Dear colleague,

The readings below let you infer two densities in a fully depleted SOI transistor: that of its fast interface traps, $D_{it}$, and that of its slow oxide traps, $N_t$. The readings are made up for this exercise and rounded as data are.

**Data.** The model device has a gate area $A$ of 1000 nm × 100 nm, a gate oxide of 1.5 nm, a silicon film of 7 nm and a buried oxide of 25 nm, at 300 K. In weak inversion, on the plateau:

| Reading | Value | Standard error |
|---|---|---|
| $G=g_m/I$ (V⁻¹) | 32.4 | 0.3 |
| $R=S_I/I^2$ at $f=$ 10 Hz (Hz⁻¹) | 6.6 × 10⁻⁸ | 5 × 10⁻⁹ |

I assume relative permittivities of 3.9 for both oxides and 11.7 for the film, and a tunnelling length $\lambda$ of 0.1 nm.

**Charge sharing.** Take a uniform electron sheet of density $N$ at the front interface, low drain bias, fixed mobility and fixed gate voltages. The depletion charge is fixed, so the film and buried oxide couple in series: $C_b=C_{si}C_{box}/(C_{si}+C_{box})$. Let $C_0=C_{ox}+C_b+C_{it}$, with $C_{it}=q^2D_{it}$. If slow traps capture $\delta n_t$ electrons per area, the surface potential shifts by $\delta\psi$:

$$C_0\,\delta\psi+q\,\delta N=-q\,\delta n_t,\qquad q\,\delta N=C_{inv}\,\delta\psi,$$

$$\delta N=-\delta n_t\,\frac{C_{inv}}{C_0+C_{inv}}.$$

Boltzmann statistics give $C_{inv}=q^2N/kT$. With slow-trap occupancy held fixed during the $g_m$ reading, a gate step supplies $C_{ox}\,\delta V_G$ in place of $-q\,\delta n_t$, so

$$\frac{g_m}{I}=\frac{q}{kT}\,\frac{C_{ox}}{C_0+C_{inv}}.$$

**Noise.** Let independent slow traps be the sole noise source, uniform in energy and depth ($N_t$ per volume and energy), with their charge counted at the interface. Their occupancy $p$ is the Fermi function, and their time constants are $\tau=\tau_0e^{z/\lambda}$ at depth $z$, spanning a range wide enough to extend the integral to $0<\tau<\infty$. The one-sided spectrum is

$$S_{n_t}=\frac{N_t}{A}\int p(1-p)\,dE\int_0^\infty\frac{4\lambda\,d\tau}{1+(2\pi f\tau)^2}=\frac{kT\lambda N_t}{Af}.$$

Since $\delta I/I=\delta N/N$,

$$\frac{S_I}{I^2}=\frac{q^4\lambda N_t}{kTAf\,(C_0+C_{inv})^2}=\left(\frac{g_m}{I}\right)^2\frac{q^2S_{n_t}}{C_{ox}^2}.$$

For $C_{inv}\ll C_0$ this is the plateau; for $C_{inv}\gg C_0$ it falls as $1/N^2$.

**Inversion.** On the plateau,

$$C_0=\frac{qC_{ox}}{kTG},\qquad D_{it}=\frac{C_0-C_{ox}-C_b}{q^2},\qquad N_t=\frac{fA\,C_{ox}^2R}{q^2kT\lambda G^2}.$$

**Errors.** Hold the geometry, permittivities, $T$ and $\lambda$ fixed. Differentiation gives

$$\delta D_{it}=-\frac{C_0}{q^2}\frac{\delta G}{G},\qquad \frac{\delta N_t}{N_t}=\frac{\delta R}{R}-2\frac{\delta G}{G}.$$

For independent reading errors, to first order,

$$u(D_{it})=\frac{C_0}{q^2}\frac{u_G}{G},\qquad \frac{u(N_t)}{N_t}=\sqrt{\left(\frac{u_R}{R}\right)^2+\left(\frac{2u_G}{G}\right)^2}.$$

The relative error of $G$ is multiplied by $C_0/C_{it}$ = 8.6 in $D_{it}$; the error of $N_t$ comes mainly from $R$.

**Answer.**

- $D_{it}$ = 2.0 × 10¹² cm⁻² eV⁻¹, with standard error 1.6 × 10¹¹ cm⁻² eV⁻¹.
- $N_t$ = 5.0 × 10¹⁷ cm⁻³ eV⁻¹, with standard error 3.9 × 10¹⁶ cm⁻³ eV⁻¹.

The noise fixes the product $\lambda N_t$, so doubling the assumed $\lambda$ halves $N_t$. In this model the noise drops to a quarter of its plateau where $C_{inv}=C_0$, at $N=C_{ox}/(qG)$ = 4.4 × 10¹¹ cm⁻².

How low must the electron density be for a noise reading to lie on the plateau? The plot shows $S_I/I^2$ against $N$ for the model device at $f=$ 10 Hz and 300 K, with the inferred $D_{it}$ and $N_t$ held fixed, together with its two limits. The limits cross at $C_{inv}=C_0$, but the full curve bends away from the plateau well before that: at a tenth of the crossing density the noise is already 17% below it.

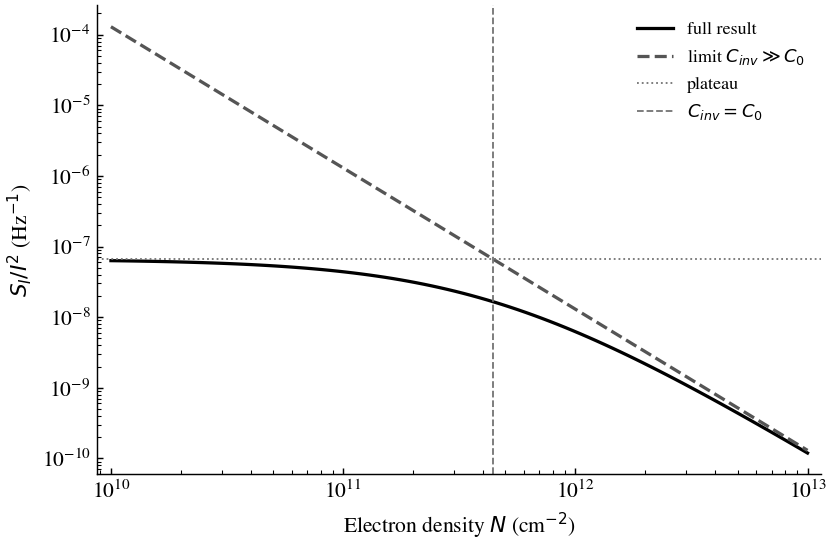

